## Worked problem: the conditioner sweep that wears a pad evenly

### Statement

A polishing pad of diameter 500 mm turns at 1 revolution per second. It polishes wafers of diameter 200 mm whose centre lies 130 mm from the pad axis, so the wafer track covers pad radii from $r_\mathrm{in}$ = 30 mm to $r_\mathrm{out}$ = 230 mm.

A flat circular conditioner (dresser) of diameter $2a$ = 20 mm is pressed on the pad with a load $F$ = 20 N. It does not rotate. Its centre moves along a fixed radial line between the distances $c_1$ = 20 mm and $c_2$ = 240 mm from the axis. One traverse in either direction is a *pass* and takes $T$ = 110 s.

Use the following model.

- The pad wears by Preston's law: at a point under the dresser the depth grows at the rate $Kpv$, where $p$ is the contact pressure and $v$ the local sliding speed. The wear coefficient is constant, with the assumed value $K$ = 5.0 × 10⁻¹¹ m²/N. All depths below belong to this model pad.
- The pressure is uniform over the dresser face, $p=F/(\pi a^2)$, whatever depth has already been removed.
- The pad starts flat, and the wear counted is that caused by the dresser. The depth at a pad radius $r$ means the average around the circle of that radius.

**(a)** Derive the depth $h(r)$ removed in one pass by a small dresser whose radial speed is $u(c)$ when its centre is at $c$. Which sweep leaves the pad flat?

**(b)** For that sweep, find the depth per pass and the depth after 200 passes.

**(c)** Find the unevenness that the finite size of the dresser leaves on the wafer track.

**(d)** Compare with a sinusoidal sweep that has the same end points and the same time per pass.

### Solution

**Wear rate on a circle.** Take polar coordinates $(r,\theta)$ fixed in the laboratory, with the origin on the pad axis and $\theta=0$ along the sweep line. The squared distance of a point from the dresser centre is

$$r^2+c^2-2rc\cos\theta=(r-c)^2+4rc\sin^2(\theta/2).$$

Since $c\ge c_1>a$, the dresser does not cover the axis. It covers the arc $|\theta|\le\theta_0$ of the circle of radius $r$, where

$$\theta_0(r,c)=2\arcsin\sqrt{\frac{a^2-(r-c)^2}{4rc}}\qquad\text{for }|r-c|<a, \tag{1}$$

and $\theta_0=0$ otherwise.

Let $\Omega$ be the angular velocity of the pad and $\dot c=\pm u$ the velocity of the dresser. Relative to the dresser, the pad moves with the tangential component $\Omega r+\dot c\sin\theta$ and the radial component $-\dot c\cos\theta$. Hence

$$v^2=\Omega^2r^2+2\Omega r\dot c\sin\theta+u^2 .$$

The covered arc is symmetric in $\theta$, so $\sin\theta$ averages to zero on it. The mean of $v$ on the arc is at least the mean tangential component, $\Omega r$, and at most the root mean square, $\sqrt{\Omega^2r^2+u^2}$. Putting $v=\Omega r$ therefore omits a relative correction to the wear that lies between zero and

$$\delta=\frac{u^2}{2\Omega^2r^2}. \tag{2}$$

We take $u\ll\Omega r$, set $v=\Omega r$, and evaluate $\delta$ for each sweep below.

The dresser covers the fraction $\theta_0/\pi$ of the circle, so the mean depth on the circle grows at the rate $Kp\Omega r\,\theta_0/\pi$. Integration over one pass, with $dt=|dc|/u$, gives

$$h(r)=\frac{Kp\Omega r}{\pi}\int_0^T\theta_0\big(r,c(t)\big)\,dt=\frac{Kp\Omega r}{\pi}\int_{c_1}^{c_2}\frac{\theta_0(r,c)}{u(c)}\,dc. \tag{3}$$

The whole dresser crosses the circle if $c_1+a\le r\le c_2-a$. With the given data this interval coincides with the wafer track, and within it the last integral runs from $r-a$ to $r+a$.

**(a) Small dresser.** Suppose that $a\ll r$ and that $u$ changes by a small fraction over $r-a<c<r+a$. Then $u(c)$ can be replaced by $u(r)$, and Eq. (1) reduces to $r\theta_0=\sqrt{a^2-(r-c)^2}$. The integral of this expression over $c$ is the area of a half disc, $\pi a^2/2$. With $p\,\pi a^2=F$, Eq. (3) becomes

$$\boxed{h(r)=\frac{KF\Omega}{2\pi\,u(r)}} \tag{4}$$

The dresser size has dropped out, and the radius enters through $u(r)$ alone. In this limit **the pad stays flat if and only if the radial speed is constant** across the region considered.

A volume balance shows the cancellation. In a time $dt$ the dresser removes the volume $KF\Omega r\,dt$, which is proportional to $r$ through the sliding speed. This volume comes from an annulus of area $2\pi r\,u\,dt$, which is proportional to $r$ through the circumference. The quotient is Eq. (4). A sweep that covered equal pad areas in equal times would have $u\propto1/r$ and thus $h\propto r$: it would cut 7.67 times as deep at the outer edge of the track as at the inner edge.

**(b) Constant speed.** The data give

- angular velocity: $\Omega$ = 6.28 s⁻¹;
- contact pressure: $p=F/(\pi a^2)$ = 63.7 kPa;
- sweep speed: $u_0=(c_2-c_1)/T$ = (220 mm)/(110 s) = 2 mm/s.

By Eq. (4), the depth per pass is

$h_0$ = (5.0 × 10⁻¹¹ m²/N)(20 N)(6.28 s⁻¹)/(2π × 0.00200 m/s) = **0.500 µm**.

After $n$ = 200 passes the depth is $nh_0$ = **100 µm**. The mean wear rate is

$$\frac{h_0}{T}=\frac{KF\Omega}{2\pi(c_2-c_1)},$$

or 4.55 nm/s. It does not depend on $u_0$: a faster sweep makes proportionally more passes, each proportionally shallower.

On the track the bound of Eq. (2) is largest at $r_\mathrm{in}$, where the pad moves at 188 mm/s. There $\delta$ = 5.6 × 10⁻⁵.

**(c) Finite dresser.** For $u=u_0$, Eq. (3) can be reduced without assuming $a\ll r$. The integral $2\int\theta_0\,dc$ is the area, in the $(c,\theta)$ plane, of the region $r^2+c^2-2rc\cos\theta\le a^2$. At fixed $\theta$ this region extends between

$$c_\pm=r\cos\theta\pm\sqrt{a^2-r^2\sin^2\theta}.$$

Put $\varepsilon=a/r<1$ and integrate over $c$ first:

$$2\int_{r-a}^{r+a}\theta_0\,dc=\int_{-\arcsin\varepsilon}^{\arcsin\varepsilon}2\sqrt{a^2-r^2\sin^2\theta}\;d\theta .$$

The substitution $\sin\theta=\varepsilon\sin\psi$ turns the right side into $(\pi a^2/r)\,G(\varepsilon)$, so that

$$h(r)=h_0\,G(a/r),\qquad G(\varepsilon)=\frac{2}{\pi}\int_{-\pi/2}^{\pi/2}\frac{\cos^2\psi\;d\psi}{\sqrt{1-\varepsilon^2\sin^2\psi}}. \tag{5}$$

Expanding the inverse square root and integrating term by term gives

$$G(\varepsilon)=1+\frac{\varepsilon^2}{8}+\frac{3\varepsilon^4}{64}+\dots$$

The leading correction to Eq. (4) is thus the fraction $a^2/(8r^2)$. The integrand of Eq. (5) grows with $\varepsilon$, so the depth decreases monotonically outward, and its extremes on the track lie at the two edges. There Eq. (5) gives $G$ = 1.01450 at $r_\mathrm{in}$ and $G$ = 1.00024 at $r_\mathrm{out}$. After 200 passes the difference in depth is

$nh_0\,[G(a/r_\mathrm{in})-G(a/r_\mathrm{out})]$ = (100 µm)(0.0143) = **1.43 µm**,

which is 1.43 % of $nh_0$.

**(d) Sinusoidal sweep.** Let $c(t)=c_m-b\cos(\pi t/T)$, with the midpoint $c_m=(c_1+c_2)/2$ = 130 mm and the amplitude $b=(c_2-c_1)/2$ = 110 mm. Since $u_0=2b/T$, the radial speed is

$$u(c)=\frac{\pi u_0}{2}\sqrt{1-\frac{(c-c_m)^2}{b^2}} .$$

Its maximum is 3.14 mm/s, so $\delta$ does not exceed 1.4 × 10⁻⁴ on the track. The small-dresser formula, Eq. (4), gives

$$h(r)=\frac{2h_0}{\pi\sqrt{1-(r-c_m)^2/b^2}}. \tag{6}$$

At either edge of the track, the interval $r-a\le c\le r+a$ reaches a turning point, where $u=0$. The premise of nearly constant $u$ is not met there, so we return to Eq. (3). With the phase $\varphi=\pi t/T$ it reads

$$h(r)=\frac{Kp\Omega rT}{\pi^2}\int_0^{\pi}\theta_0\big(r,\;c_m-b\cos\varphi\big)\,d\varphi , \tag{7}$$

which is integrated numerically with Eq. (1). The table lists the depth $nh(r)$ after 200 passes.

| $r$ (mm) | Constant speed, Eq. (5) (µm) | Sinusoidal, small dresser, Eq. (6) (µm) | Sinusoidal, finite dresser, Eq. (7) (µm) |
|---|---|---|---|
| 30 | 101.5 | 152.8 | 191.9 |
| 80 | 100.2 | 71.5 | 71.8 |
| 130 | 100.1 | 63.7 | 63.8 |
| 180 | 100.0 | 71.5 | 71.6 |
| 230 | 100.0 | 152.8 | 181.9 |

The sinusoidal sweep is fastest at mid-track and slow near its turning points, so it leaves the middle of the track standing above both edges. By Eq. (7), the inner edge lies **128 µm** below the middle. With the same load, pad speed and conditioning time, this step is 90 times the whole variation in depth that the constant-speed sweep leaves on the track.

The depth stays close to 100 µm across the whole wafer track for the constant-speed sweep, while for the sinusoidal sweep it rises from 63.8 µm in the middle to 192 µm at the inner edge and 182 µm at the outer edge. The curves show $nh(r)$ after 200 passes of 110 s each, with a dresser of diameter 20 mm under a load of 20 N. The small-dresser formula, Eq. (6), follows Eq. (7) closely over most of the track but falls short of it near the edges, where the sweep approaches its turning points.

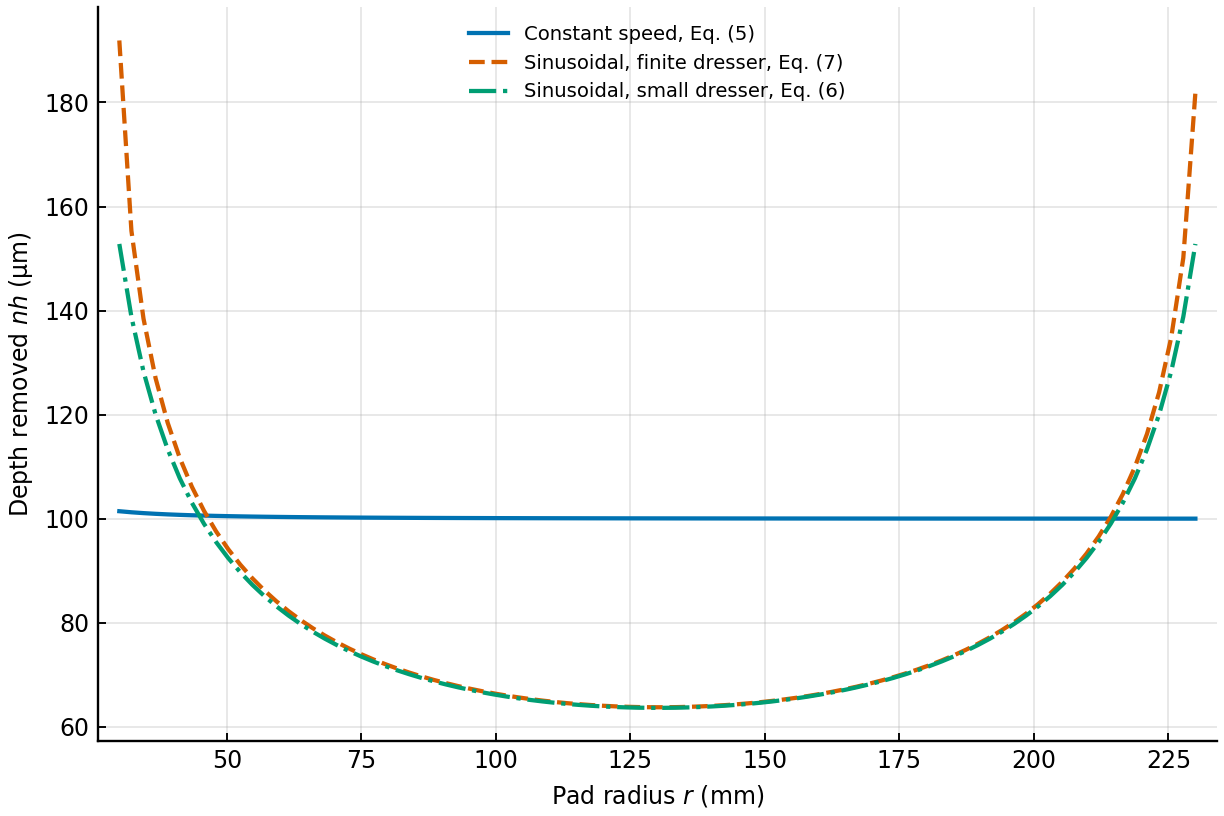

